\section*{Lattice energy around an ion track: two routes to the same profile}

\subsection*{Setup and conventions}

A fast iodine ion crosses a titanium film at normal incidence and leaves energy in the electrons along a straight line. I want the energy per volume that the lattice has received once the electrons have given up their share. I treat the film as a model metal with assumed transport parameters, so every number below belongs to the model.

Let $r$ be the distance from the track. I write $u_e(r,t)$ for the excess electronic energy per volume and $u_l(r,t)$ for the excess lattice energy per volume, both counted from the state before the ion arrives. The deposit per track length is $S$, the same at every depth, and it is complete at $t=0$. No energy crosses the film faces, so neither density depends on depth. With constant electronic diffusivity $D_e$ and transfer time $\tau$,
\begin{equation}
\frac{\partial u_e}{\partial t}=D_e\nabla^2u_e-\frac{u_e}{\tau},\qquad
\frac{\partial u_l}{\partial t}=\frac{u_e}{\tau}.
\label{eq:model}
\end{equation}
Here $\nabla^2$ acts in the plane of the film. The lattice returns nothing to the electrons and conducts no heat. The initial state is $u_e(r,0)=S\,\delta^2(\mathbf r)$, $u_l(r,0)=0$, where the delta function has unit integral over the plane. The quantity I want is
\begin{equation}
U(r)=\lim_{t\to\infty}u_l(r,t)=\frac1\tau\int_0^\infty u_e(r,t)\,dt .
\label{eq:U}
\end{equation}
The claim, for $r>0$, is
\begin{equation}
U(r)=\frac{S}{2\pi L^2}\,K_0\!\left(\frac rL\right),\qquad L=\sqrt{D_e\tau},
\label{eq:result}
\end{equation}
with the modified Bessel function defined for $z>0$ by
\begin{equation}
K_0(z)=\int_0^\infty e^{-z\cosh w}\,dw .
\label{eq:K0}
\end{equation}

\subsection*{Route one: follow the electrons in time, then add up}

I first remove the loss term. Setting $u_e=e^{-t/\tau}v$ in \eqref{eq:model} leaves $\partial_t v=D_e\nabla^2v$ with $v(r,0)=S\,\delta^2(\mathbf r)$. A plane wave of wavevector $\mathbf k$ decays as $e^{-D_ek^2t}$, and the delta function contains all plane waves with equal weight. Hence
\begin{equation}
v=S\int\frac{d^2k}{(2\pi)^2}\,e^{i\mathbf k\cdot\mathbf r-D_ek^2t}.
\end{equation}
The integral splits into one factor for each Cartesian direction. Completing the square gives
\begin{equation}
\frac1{2\pi}\int_{-\infty}^{\infty}e^{ik_xx-D_ek_x^2t}\,dk_x
=\frac{e^{-x^2/(4D_et)}}{\sqrt{4\pi D_et}} .
\end{equation}
I multiply the two factors and restore the loss:
\begin{equation}
u_e(r,t)=\frac{S}{4\pi D_et}\exp\!\left(-\frac{r^2}{4D_et}-\frac t\tau\right).
\label{eq:kernel}
\end{equation}
Its integral over the plane is $Se^{-t/\tau}$, as the loss term requires.

Now I put \eqref{eq:kernel} into \eqref{eq:U}:
\begin{equation}
U(r)=\frac{S}{4\pi L^2}\int_0^\infty\frac{dt}{t}
\exp\!\left(-\frac t\tau-\frac{r^2}{4D_et}\right).
\label{eq:timeint}
\end{equation}
The two terms in the exponent are equal at $t=r\tau/(2L)$, which suggests measuring time from there on a logarithmic scale. With
\begin{equation}
t=\frac{r\tau}{2L}\,e^{w},\qquad \frac{dt}{t}=dw,
\end{equation}
the first term becomes $(r/2L)e^{w}$ and the second $(r/2L)e^{-w}$. Their sum is $(r/L)\cosh w$, so
\begin{equation}
U(r)=\frac{S}{4\pi L^2}\int_{-\infty}^{\infty}e^{-(r/L)\cosh w}\,dw .
\end{equation}
The integrand is even in $w$, and by \eqref{eq:K0} the integral equals $2K_0(r/L)$. This is \eqref{eq:result}.

The evenness gives me something more. Times before $w=0$ and times after it contribute equally, so the lattice at radius $r$ has received half of its final energy at
\begin{equation}
t_{1/2}(r)=\frac{r\tau}{2L}=\frac r2\sqrt{\frac{\tau}{D_e}} .
\label{eq:half}
\end{equation}
The half-delivery front therefore moves outward at the constant speed $2L/\tau$, although the electrons diffuse.

\subsection*{Route two: balance the energy of a disc}

Here I never solve for $u_e(r,t)$. I take a disc of radius $r$ centred on the track and account, per unit depth, for the energy $S$ that starts inside it.

The total electronic energy obeys $dW/dt=-W/\tau$, with no flow at infinity, so $W=Se^{-t/\tau}$ tends to zero. Since $u_e$ is nonnegative by the maximum principle, the electronic energy inside the disc also tends to zero. All of $S$ has then either passed to the lattice inside the disc or crossed its rim.

The outward electronic flux is $-D_e\,\partial_ru_e$. By \eqref{eq:U} the time integral of $u_e$ is $\tau U$, so the time-integrated flux is $-D_e\tau U'=-L^2U'$, and the balance reads
\begin{equation}
\int_0^r2\pi r'U(r')\,dr'-2\pi rL^2U'(r)=S .
\label{eq:balance}
\end{equation}
The right side does not depend on $r$. I differentiate and divide by $2\pi r$:
\begin{equation}
U-L^2\left(U''+\frac{U'}{r}\right)=0 .
\label{eq:ode}
\end{equation}
In the variable $z=r/L$ this is the modified Bessel equation of order zero. To see that \eqref{eq:K0} solves it, I differentiate under the integral:
\begin{equation}
K_0''+\frac{K_0'}{z}-K_0
=\int_0^\infty\frac{d}{dw}\!\left[-\frac{\sinh w}{z}\,e^{-z\cosh w}\right]dw=0 .
\end{equation}
The bracket vanishes at both ends. The second independent solution is $I_0(z)$, which is at least 1 for all $z\ge0$. The lattice energy in the whole plane is finite, which excludes $I_0$. Hence $U=A\,K_0(r/L)$.

The balance itself fixes $A$. Let $K_1=-K_0'$. The Bessel equation can be written $(zK_1)'=-zK_0$. I also need $zK_1$ near the axis. Using $\cosh w=\sinh w+e^{-w}$,
\begin{equation}
zK_1(z)=\int_0^\infty z\cosh w\,e^{-z\cosh w}dw
=e^{-z}+z\int_0^\infty e^{-w-z\cosh w}dw .
\end{equation}
The last term lies between 0 and $z$, so $zK_1\to1$ as $z\to0$. The lattice energy inside the disc is therefore
\begin{equation}
\int_0^r2\pi r'U\,dr'=2\pi AL^2\left[1-\frac rL K_1\!\left(\frac rL\right)\right],
\label{eq:inside}
\end{equation}
and the energy that crossed the rim is
\begin{equation}
-2\pi rL^2U'=2\pi AL^2\,\frac rL K_1\!\left(\frac rL\right).
\end{equation}
The $K_1$ terms cancel in the sum, and \eqref{eq:balance} becomes $2\pi AL^2=S$ at every radius. This is \eqref{eq:result} again.

\subsection*{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item a straight line deposit, uniform in depth and complete at $t=0$;
\item film faces that pass no energy;
\item transfer to the lattice at the rate $u_e/\tau$ with constant $\tau$;
\item no return from the lattice and no conduction within it.
\end{itemize}

\textbf{Route one} also assumes that the flux follows the gradient at each instant, $q=-D_e\,\partial_ru_e$ with constant $D_e$. The Gaussian \eqref{eq:kernel} rests on this, and so does the half-delivery time \eqref{eq:half}.

\textbf{Route two} uses the flux law after integration over time. It needs a finite total lattice energy, no flow at infinity, and electronic energy that finally leaves every disc. Suppose the flux lags behind the gradient with a relaxation time $\tau_q$:
\begin{equation}
\tau_q\frac{\partial q}{\partial t}+q=-D_e\frac{\partial u_e}{\partial r}.
\end{equation}
Integrating over all time, the first term gives $\tau_q[q(\infty)-q(0)]$. If the flux starts and ends at zero, this vanishes and the integrated flux is again $-L^2U'$. With the other premises of route two kept, \eqref{eq:balance} and the profile \eqref{eq:result} stand for any $\tau_q$. The final lattice profile thus carries no record of the lag. The price is that route two does not say when the energy arrives at a given radius.

\subsection*{Numbers for the model film}

I assume $S=15000$~eV/nm, $D_e=2$~cm$^2$/s and $\tau=100$~fs. Then $L=4.47$~nm, and the half-delivery front moves at 89.4~nm/ps. With $A=S/(2\pi L^2)$ in \eqref{eq:inside}, the fraction of $S$ that ends up in the lattice within radius $r$ is
\begin{equation}
f(r)=1-\frac rL K_1\!\left(\frac rL\right).
\end{equation}

\begin{center}
\begin{tabular}{cccc}
$r$ (nm) & $U$ (eV/nm$^3$) & $f$ & $t_{1/2}$ (fs)\\
\hline
2 & 122 & 0.148 & 22.4\\
5 & 42.6 & 0.446 & 55.9\\
10 & 10.2 & 0.770 & 112
\end{tabular}
\end{center}

Half of the deposit lies within $r=1.26\,L$, which is 5.62~nm here. The root-mean-square radius follows from route one: the Gaussian at time $t$ has mean square radius $4D_et$, and weighting it with the delivery rate $e^{-t/\tau}/\tau$ gives $4D_e\tau=4L^2$. The root-mean-square radius is thus $2L=8.94$~nm.

I also want to know what a longer $L$ does at a fixed radius and fixed $S$. Differentiating \eqref{eq:result} with $z=r/L$,
\begin{equation}
\frac{\partial U}{\partial L}=\frac{S}{2\pi L^3}\left[zK_1(z)-2K_0(z)\right].
\end{equation}
The ratio $zK_1/K_0$ has derivative $z(K_1^2/K_0^2-1)$. This is positive, because $\cosh w\ge1$ in the integral for $K_1$ makes $K_1>K_0$. The ratio rises from 0 and exceeds $z$, so it passes 2 once, at $z=1.55$. Inside $r=6.94$~nm a small increase of $L$ lowers the final lattice energy density, and outside that radius it raises it. Faster electronic diffusion and slower transfer to the lattice act alike here, since the profile contains $D_e$ and $\tau$ through their product.

The plot below shows $U(r)$ for $D_e=1$, 2 and 4~cm$^2$/s, with $S=15000$~eV/nm and $\tau=100$~fs held fixed. Faster diffusion lowers the profile near the track and raises it far away. The curves cross around the marked radius, 6.94~nm, where the effect of a small change in $L$ reverses for the middle curve.

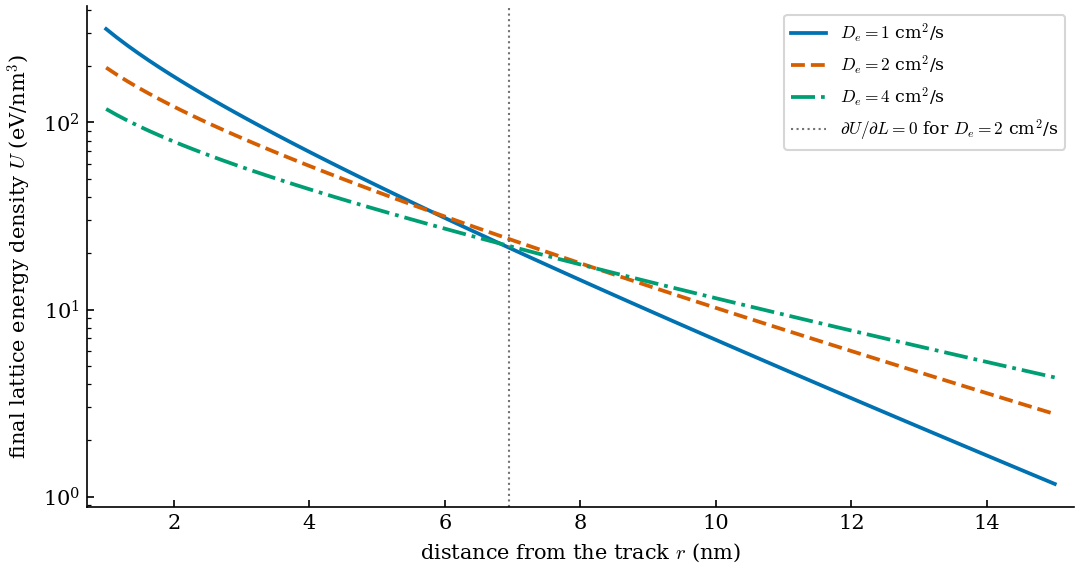

